# Midband image impedance of an acoustic ladder

**Result.** Let the series-arm resonators have their impedance zero at $\omega_0$ and the shunt-arm resonators their impedance pole at the same $\omega_0$. Let both have the same pole-zero spacing $\delta\,\omega_0$. Then

$$R_0=\frac{1}{\omega_0\sqrt{C_{0s}C_{0p}}}\sqrt{\frac{2-\delta}{2+\delta}}\;\longrightarrow\;\frac{1}{\omega_0\sqrt{C_{0s}C_{0p}}}\qquad(\delta\to0),$$

with the static capacitances $C_{0s}$ (series arm) and $C_{0p}$ (shunt arm) held fixed.

## 1. Premises and conventions

- Time dependence $e^{+j\omega t}$, $\omega=2\pi f>0$.
- Each resonator is lossless and has one acoustic mode: a static capacitance $C_0$ in parallel with a motional branch $L_m$, $C_m$ in series.
- $f_s$ is the zero of the resonator's impedance, $f_p$ its pole.
- The ladder is periodic: series impedance $Z_s$, shunt admittance $Y_p$, repeated. No coupling exists between resonators except through the circuit nodes.
- "Static" means the $C_0$ of the equivalent circuit, without $C_m$.

## 2. One resonator

The motional branch has the admittance

$$\frac{1}{j\omega L_m+1/(j\omega C_m)}=\frac{j\omega C_m}{1-\omega^2L_mC_m}=\frac{j\omega C_m\,\omega_s^2}{\omega_s^2-\omega^2},\qquad \omega_s^2=\frac{1}{L_mC_m}.$$

Add $j\omega C_0$ and use a common denominator:

$$Y=j\omega C_0\,\frac{\omega_p^2-\omega^2}{\omega_s^2-\omega^2},\qquad \omega_p^2=\omega_s^2\left(1+\frac{C_m}{C_0}\right).\tag{1}$$

So $Z=1/Y$ vanishes at $\omega_s$ and diverges at $\omega_p>\omega_s$.

## 3. The two arms

Alignment puts the series-arm zero and the shunt-arm pole at $\omega_0$. The other two critical frequencies are

$$\omega_b=\omega_0(1+\delta_s)\ \text{(series-arm pole)},\qquad \omega_a=\omega_0(1-\delta_p)\ \text{(shunt-arm zero)},$$

with $\delta_s>0$ and $0<\delta_p<1$. The spacings are kept separate for now, to show where their equality enters. From (1),

$$Z_s=\frac{1}{j\omega C_{0s}}\,\frac{\omega_0^2-\omega^2}{\omega_b^2-\omega^2},\qquad Y_p=j\omega C_{0p}\,\frac{\omega_0^2-\omega^2}{\omega_a^2-\omega^2}.\tag{2}$$

Both vanish at $\omega_0$: the series arm is a short circuit there, the shunt arm an open circuit.

Quotient and product, with $\rho=C_{0p}/C_{0s}$:

$$\frac{Z_s}{Y_p}=\frac{1}{\omega^2C_{0s}C_{0p}}\,\frac{\omega^2-\omega_a^2}{\omega_b^2-\omega^2},\tag{3}$$

$$Z_sY_p=-\rho\,\frac{(\omega^2-\omega_0^2)^2}{(\omega_b^2-\omega^2)(\omega^2-\omega_a^2)}.\tag{4}$$

The sign in (3) comes from $1/(j\cdot j)=-1$, which turns $\omega_a^2-\omega^2$ into $\omega^2-\omega_a^2$.

## 4. Image impedance

Cut the ladder through the middle of its series arms. One period is then a symmetric T: $Z_s/2$, $Y_p$, $Z_s/2$. Its chain matrix is

$$\begin{pmatrix}1&Z_s/2\\0&1\end{pmatrix}\begin{pmatrix}1&0\\Y_p&1\end{pmatrix}\begin{pmatrix}1&Z_s/2\\0&1\end{pmatrix}=\begin{pmatrix}A&B\\C&A\end{pmatrix},$$

$$A=1+\tfrac12Z_sY_p,\qquad B=Z_s\left(1+\tfrac14Z_sY_p\right),\qquad C=Y_p.\tag{5}$$

The image impedance is the termination that the section reproduces at its input:

$$Z=\frac{AZ+B}{CZ+A}\;\Rightarrow\;CZ^2=B\;\Rightarrow\;Z_T=\sqrt{\frac{Z_s}{Y_p}\left(1+\frac{Z_sY_p}{4}\right)}.\tag{6}$$

A cut through the middle of the shunt arms gives a $\Pi$ section $Y_p/2$, $Z_s$, $Y_p/2$, with $B=Z_s$ and $C=Y_p(1+Z_sY_p/4)$. Hence

$$Z_\Pi=\sqrt{\frac{Z_s}{Y_p}}\Bigg/\sqrt{1+\frac{Z_sY_p}{4}}.\tag{7}$$

In the passband the positive root is taken.

## 5. The value at $\omega_0$

At $\omega_0$ itself $B=C=0$, and $CZ^2=B$ holds for every $Z$. The image impedance at this point is therefore defined by continuity, as the limit $\omega\to\omega_0$.

By (4), $Z_sY_p\to0$. The brackets in (6) and (7) tend to 1, so $Z_T$ and $Z_\Pi$ share the limit $R_0=\lim\sqrt{Z_s/Y_p}$. In (3) the common factor $\omega_0^2-\omega^2$ has cancelled, so $\omega=\omega_0$ may be inserted:

$$\omega_0^2-\omega_a^2=\omega_0^2\,\delta_p(2-\delta_p),\qquad \omega_b^2-\omega_0^2=\omega_0^2\,\delta_s(2+\delta_s),$$

$$R_0^2=\frac{1}{\omega_0^2C_{0s}C_{0p}}\,\frac{\delta_p(2-\delta_p)}{\delta_s(2+\delta_s)}.\tag{8}$$

**Equal spacing.** Put $\delta_s=\delta_p=\delta$. The factor $\delta$ cancels:

$$R_0=\frac{g(\delta)}{\omega_0\sqrt{C_{0s}C_{0p}}},\qquad g(\delta)=\sqrt{\frac{2-\delta}{2+\delta}}.\tag{9}$$

**Small spacing.** For $0<\delta<1$,

$$1-\frac{\delta}{2}<g(\delta)<1.\tag{10}$$

The upper bound follows from $2-\delta<2+\delta$. For the lower one, square and divide by $2-\delta$: the claim becomes $(2-\delta)(2+\delta)<4$, that is $4-\delta^2<4$. So $g\to1$ as $\delta\to0$, and

$$\boxed{R_0\to\frac{1}{\omega_0\sqrt{C_{0s}C_{0p}}}}$$

The simple formula overstates $R_0$. By (10), the excess is less than $\delta/2$ of the simple value.

**Role of equality.** If the spacings are small but unequal, (8) keeps a factor $\sqrt{\delta_p/\delta_s}$ in $R_0$. Smallness alone does not remove it.

**Equal capacitance ratio.** Suppose instead that both arms have the same $r=C_m/C_0$. By (1), $\delta_s(2+\delta_s)=r$ and $\delta_p(2-\delta_p)=r/(1+r)$. Then $R_0=1/\left(\omega_0\sqrt{C_{0s}C_{0p}(1+r)}\right)$, with the same limit as $r\to0$.

## 6. Why $\omega_0$ is midband

Take equal spacings. Outside $\omega_a<\omega<\omega_b$, (3) is negative and (4) is positive or zero, so $Z_T$ is imaginary wherever it is finite and nonzero. Inside, (3) is positive, and $Z_T$ is real and nonzero if $Z_sY_p>-4$.

Let $z=\omega^2/\omega_0^2-1$. With (4) the condition reads

$$\rho z^2<4\left[\delta(2+\delta)-z\right]\left[z+\delta(2-\delta)\right],$$

or, multiplied out,

$$(4+\rho)z^2-8\delta^2z-4\delta^2(4-\delta^2)<0.$$

This holds between the roots

$$z_\pm=\frac{2\delta\left(2\delta\pm\sqrt{16+4\rho-\rho\delta^2}\right)}{4+\rho}.\tag{11}$$

The product of the roots is negative, so $z=0$, i.e. $\omega_0$, lies inside the passband. The edges are $f_\pm=f_0\sqrt{1+z_\pm}$. To first order in $\delta$,

$$\frac{f_\pm-f_0}{f_0}=\pm\frac{2\delta}{\sqrt{4+\rho}},$$

which is symmetric about $f_0$. In the small-spacing limit $\omega_0$ is thus the centre of the band.

## 7. What $R_0$ controls

At $\omega_0$ the chain matrix is the identity, so any termination $R$ appears unchanged at the input. The value of $R_0$ shows in the neighbourhood of $\omega_0$.

Let $\Omega=\omega-\omega_0$. Differentiating (2) at $\omega_0$, with equal spacings, gives $Z_s=jX'\Omega+O(\Omega^2)$ and $Y_p=jB'\Omega+O(\Omega^2)$, where

$$X'=\frac{2}{\omega_0^2C_{0s}\,\delta(2+\delta)},\qquad B'=\frac{2C_{0p}}{\delta(2-\delta)}.\tag{12}$$

Their quotient is $X'/B'=R_0^2$, in agreement with (9). Insert (5) into the input impedance and keep first order, where $A=1$:

$$Z_{\text{in}}=\frac{AR+B}{CR+A}=R+j\left(X'-R^2B'\right)\Omega+O(\Omega^2).\tag{13}$$

The linear mismatch vanishes if and only if $R=R_0$. For $N$ sections the first-order parts of the chain matrices add, so the linear term is multiplied by $N$ and the condition is unchanged.

## 8. Design equations

Set $R_0=R$ in (9) and use $C_{0p}=\rho C_{0s}$:

$$C_{0s}=\frac{g(\delta)}{\omega_0R\sqrt\rho},\qquad C_{0p}=\frac{g(\delta)\sqrt\rho}{\omega_0R}.\tag{14}$$

The small-spacing design puts $g=1$. The level $R_0$ fixes the product of the capacitances; their ratio $\rho$ remains free and sets the band edges through (11).

## 9. Numerical illustration

Model of a ScAlN ladder with $f_0=$ 3.5 GHz and $R=$ 50 Ω. Assumed parameters: pole-zero spacing 200 MHz in both arms and capacitance ratio $\rho=$ 2. The numbers belong to this model.

The relative spacing is $\delta=$ 0.0571, and $g(\delta)=$ 0.9718. Equations (14) and (9) give:

| Design | $C_{0s}$ (pF) | $C_{0p}$ (pF) | $R_0$ from (9) (Ω) |
|---|---|---|---|
| small-spacing, $g=1$ | 0.643 | 1.29 | 48.6 |
| finite spacing, $g(\delta)$ | 0.625 | 1.25 | 50.0 |

The small-spacing design misses the system impedance by 2.8 %, below the bound $\delta/2$, which is 2.86 %. Multiplying both capacitances by $g(\delta)$ removes the error.

The image impedances $Z_T$ and $Z_\Pi$ meet at $f_0$, where both equal $R=$ 50 Ω, and separate towards the band edges. They are plotted from (6) and (7) against frequency within the passband, for the finite-spacing design with a pole-zero spacing of 200 MHz and $\rho=$ 2.

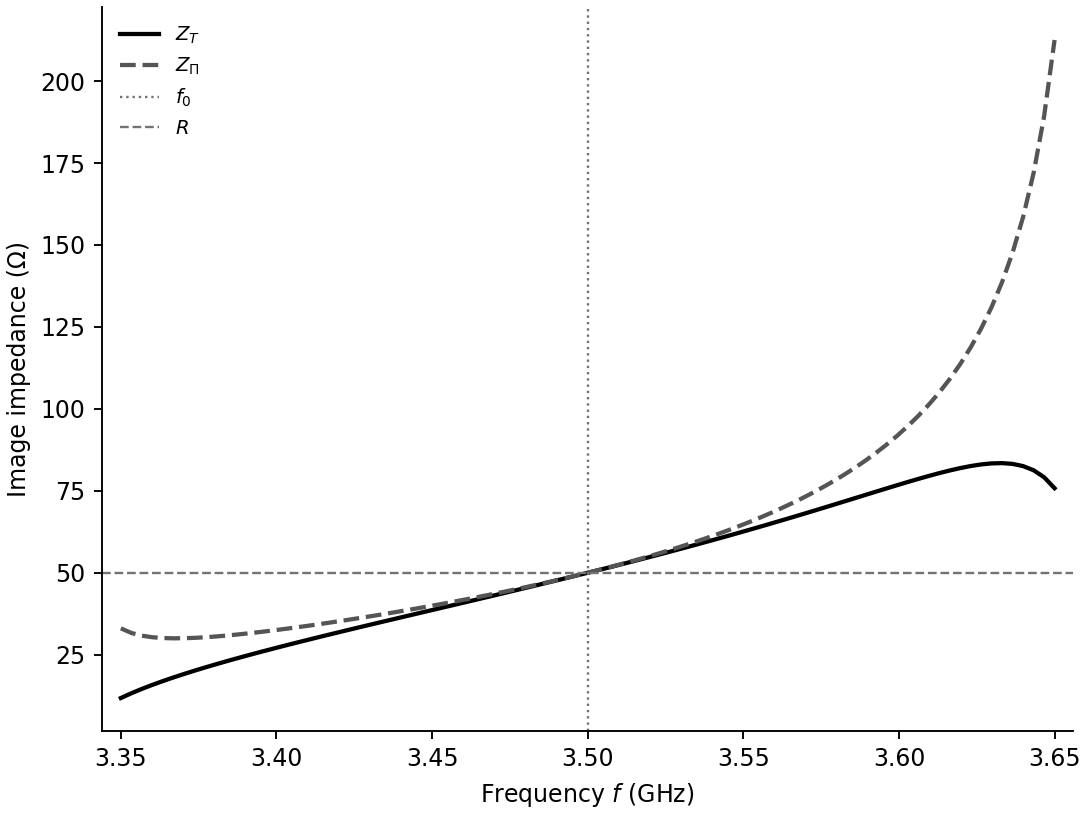

The band edges from (11) are the same for both designs: 3.337 GHz and 3.663 GHz.